\section{High-field ion hopping and the Einstein ratio}

A positive ion that hops through a dielectric in a field $F$ has a drift velocity $v$ and a longitudinal diffusion coefficient $D$. Both follow from the same two hopping rates, so the ratio $D/v$ can be found without knowing the barrier height. It equals $k_{\mathrm B}T/(qF)$ in the limit of low field and approaches half a hop length at high field.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The ion, of charge $q>0$, occupies sites $x_n=na$ on an unbounded line along the field, with $n$ an integer. All wells are identical, and each barrier top lies midway between two wells at height $E$ above them when $F=0$.
\item The field $F>0$ acting on the ion is uniform and points along $+x$. Ions do not interact with one another.
\item Hops lead to nearest neighbours and have no memory. A hop over a barrier of height $E'$ has the rate $\nu\exp(-E'/k_{\mathrm B}T)$, with $\nu$ independent of the field.
\item The field moves neither the wells nor the barrier tops along $x$, and $qaF/2<E$. A potential of straight segments with slopes $\pm 2E/a$ has this property: the field adds $-qF$ to each slope, and no slope changes sign while $qF<2E/a$.
\end{enumerate}

The coefficient $D$ is defined as half the growth rate of the variance of $x$.

\subsection*{Rates in the field}

The field adds the energy $-qFx$. Relative to the occupied well, the forward barrier top at distance $+a/2$ is lowered by $qaF/2$, and the backward top at distance $-a/2$ is raised by the same amount:
\begin{equation}
E_\pm = E \mp \frac{qaF}{2}.
\end{equation}
With the zero-field rate per direction $\Gamma_0$ and the reduced field $u$,
\begin{equation}
\Gamma_0=\nu\, e^{-E/k_{\mathrm B}T},\qquad
u=\frac{qaF}{2k_{\mathrm B}T},
\label{eq:hop-u}
\end{equation}
the forward and backward rates are
\begin{equation}
\Gamma_\pm=\Gamma_0\,e^{\pm u}.
\label{eq:hop-rates}
\end{equation}
Their quotient is $\Gamma_+/\Gamma_-=e^{2u}=e^{qaF/k_{\mathrm B}T}$. This is the Boltzmann factor for the energy difference $qaF$ between neighbouring wells, as detailed balance requires.

\subsection*{Mean and variance of the position}

Let $P_n(t)$ be the probability of finding the ion at site $n$, with the start at $n=0$. Gain from both neighbours and loss to both neighbours give
\begin{equation}
\frac{dP_n}{dt}=\Gamma_+P_{n-1}+\Gamma_-P_{n+1}-(\Gamma_++\Gamma_-)P_n .
\label{eq:hop-master}
\end{equation}
The total escape rate is the same at every site, so the number of hops up to time $t$ has a Poisson distribution. Since $|n|$ cannot exceed this number, $P_n$ falls faster than exponentially with $|n|$. All moments are therefore finite, and the sums below may be differentiated term by term and shifted in their index.

Multiply equation~\eqref{eq:hop-master} by $n$ and sum. Shifting the index gives
\begin{equation}
\sum_n nP_{n\mp1}=\sum_n (n\pm1)P_n=\langle n\rangle\pm1 .
\end{equation}
The terms in $\langle n\rangle$ cancel against the loss term, which leaves
\begin{equation}
\frac{d\langle n\rangle}{dt}=\Gamma_+-\Gamma_- .
\label{eq:hop-mean}
\end{equation}
For the second moment, the same shift gives
\begin{equation}
\sum_n n^2P_{n\mp1}=\langle n^2\rangle\pm2\langle n\rangle+1,
\end{equation}
and therefore
\begin{equation}
\frac{d\langle n^2\rangle}{dt}=2(\Gamma_+-\Gamma_-)\langle n\rangle+\Gamma_++\Gamma_- .
\end{equation}
By equation~\eqref{eq:hop-mean}, the derivative of $\langle n\rangle^2$ is $2\langle n\rangle(\Gamma_+-\Gamma_-)$. Subtracting it gives
\begin{equation}
\frac{d}{dt}\left(\langle n^2\rangle-\langle n\rangle^2\right)=\Gamma_++\Gamma_- .
\label{eq:hop-var}
\end{equation}
The drift depends on the difference of the rates, while the spread depends on their sum.

\subsection*{Velocity, diffusion and their ratio}

Since $x=na$, the mean is multiplied by $a$ and the variance by $a^2$. Inserting the rates~\eqref{eq:hop-rates} gives
\begin{equation}
v=a(\Gamma_+-\Gamma_-)=2a\Gamma_0\sinh u,
\label{eq:hop-v}
\end{equation}
\begin{equation}
D=\frac{a^2}{2}(\Gamma_++\Gamma_-)=a^2\Gamma_0\cosh u .
\label{eq:hop-D}
\end{equation}
Division removes $\Gamma_0$:
\begin{equation}
\boxed{\;\frac{D}{v}=\frac a2\coth\!\left(\frac{qaF}{2k_{\mathrm B}T}\right)\;}
\label{eq:hop-ratio}
\end{equation}
Any factor common to $\Gamma_+$ and $\Gamma_-$ cancels here, even one that depends on the field.

\subsection*{Where the Einstein ratio holds}

From equation~\eqref{eq:hop-u}, $k_{\mathrm B}T/(qF)=a/(2u)$. The ratio~\eqref{eq:hop-ratio} measured in this unit is
\begin{equation}
R\equiv\frac{D/v}{k_{\mathrm B}T/(qF)}=u\coth u .
\label{eq:hop-R}
\end{equation}

\emph{Low field.} As $u\to0$, $R=1+u^2/3+O(u^4)$. With the low-field mobility
\begin{equation}
\mu_0=\lim_{F\to0}\frac vF=\frac{qa^2\Gamma_0}{k_{\mathrm B}T}
\end{equation}
and $D(0)=a^2\Gamma_0$, this limit is the Einstein relation $D(0)/\mu_0=k_{\mathrm B}T/q$.

\emph{Any finite field.} The function $u\cosh u-\sinh u$ vanishes at $u=0$ and has the derivative $u\sinh u$, which is positive for $u>0$. Hence $u\cosh u>\sinh u$ and $R>1$: at every $F>0$ the ion spreads more per unit of drift than $k_{\mathrm B}T/(qF)$ predicts.

\emph{High field.} As $u$ grows, $\coth u\to1$, so
\begin{equation}
\frac Dv\to\frac a2,\qquad \frac{R}{u}\to1 .
\end{equation}
Backward hops then drop out relative to forward hops. The number $N$ of forward hops is Poisson distributed, with its variance equal to its mean. The position has mean $a\langle N\rangle$ and variance $a^2\langle N\rangle$, and half the quotient of variance and mean is $a/2$. The remaining spread comes from the random timing of discrete hops. The limit $a/2$ contains neither temperature nor charge. (Here the high-field limit is taken within $qaF/2<E$, which requires $E\gg k_{\mathrm B}T$.)

\emph{Differential mobility.} Differentiating equation~\eqref{eq:hop-v} at constant $\Gamma_0$ gives
\begin{equation}
\frac{dv}{dF}=2a\Gamma_0\cosh u\;\frac{qa}{2k_{\mathrm B}T}=\frac{q}{k_{\mathrm B}T}\,D .
\label{eq:hop-diff}
\end{equation}
Thus $D/(dv/dF)=k_{\mathrm B}T/q$ at every field allowed by the premises. The relation that fails is the one with the chord mobility $v/F$. Unlike equation~\eqref{eq:hop-ratio}, equation~\eqref{eq:hop-diff} does need a field-independent $\Gamma_0$.

\subsection*{Effect of doubling the charge}

Let $u_1$ belong to charge $e$. At the same $a$, $F$ and $T$, charge $2e$ has $u_2=2u_1$. The identity $\coth 2u_1=(1+\tanh^2u_1)/(2\tanh u_1)$ gives
\begin{equation}
\frac{(D/v)_{2e}}{(D/v)_{e}}=\frac{1+\tanh^2u_1}{2},\qquad
\frac{R_{2e}}{R_{e}}=1+\tanh^2u_1 .
\label{eq:hop-double}
\end{equation}
Doubling the charge halves $D/v$ in the low-field limit, as the Einstein ratio demands. In the high-field limit it leaves $D/v$ unchanged, and the deviation factor $R$ doubles instead.

\subsection*{Numerical illustration: a model of Cu$^{2+}$ in SiCN}

Take an ion of charge $2e$ at 400 K in a field of 0.2 V/nm. The assumed model parameters are a hop length of 0.5 nm, a barrier of 1.2 eV and an attempt frequency $\nu$ of 10¹³ s$^{-1}$. The results are those of this model, not measured properties of SiCN. The barrier shift $qaF/2$ is 0.100 eV, which is below $E$ as premise 4 requires.

Equations~\eqref{eq:hop-v} and~\eqref{eq:hop-D} give a velocity of 0.0689 nm/s and a diffusion coefficient of 0.0173 nm$^2$/s. The table compares the ratio with its Einstein value, and includes an ion of charge $e$ with the same hop length.

\begin{center}
\begin{tabular}{lcc}
\hline
 & charge $e$ & charge $2e$\\
\hline
$u$ & 1.45 & 2.90\\
$D/v$ (nm) & 0.279 & 0.252\\
$k_{\mathrm B}T/(qF)$ (nm) & 0.172 & 0.0862\\
$R$ & 1.62 & 2.92\\
\hline
\end{tabular}
\end{center}

For charge $2e$, $D/v$ exceeds its high-field limit $a/2$ by 0.61\,\%.

The ratio $D/v$ is plotted against the field for both charges, together with the Einstein values $k_{\mathrm B}T/(qF)$, at a fixed temperature of 400 K and hop length of 0.5 nm. At low field each ratio follows its Einstein value; at high field both level off at $a/2$, while the Einstein values keep falling. The doubly charged ion leaves its Einstein line at the lower field.

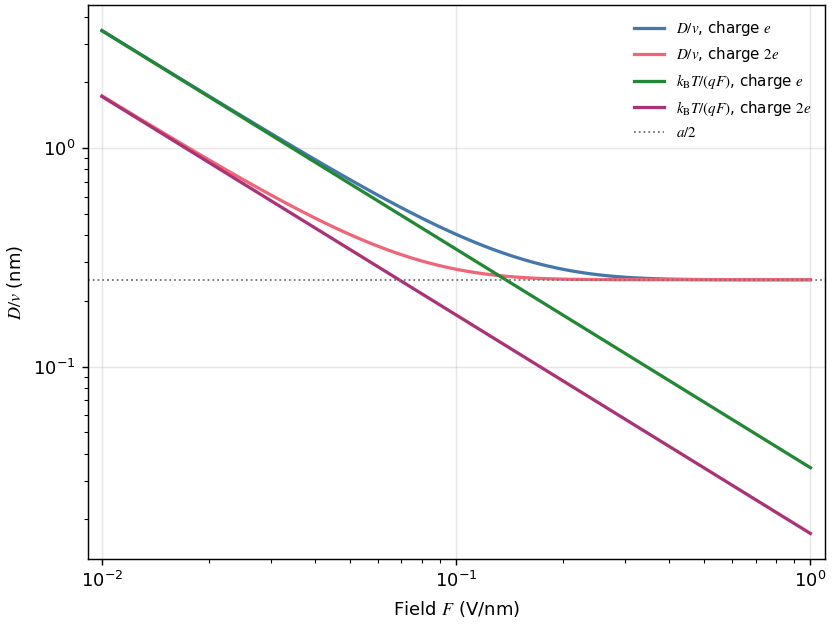

The ratio fixes how far the ions spread while they drift. When the mean displacement reaches $L$, the elapsed time is $L/v$, and the standard deviation of the position is
\begin{equation}
\sigma=\sqrt{2D\,\frac Lv}=\sqrt{aL\coth u}.
\end{equation}
For $L$ equal to 20 nm, the doubly charged ion needs 290 s and $\sigma$ is 3.17 nm. Replacing $D/v$ by $k_{\mathrm B}T/(qF)$ would give 1.86 nm, too small by the factor $\sqrt R$, which is 1.71 here.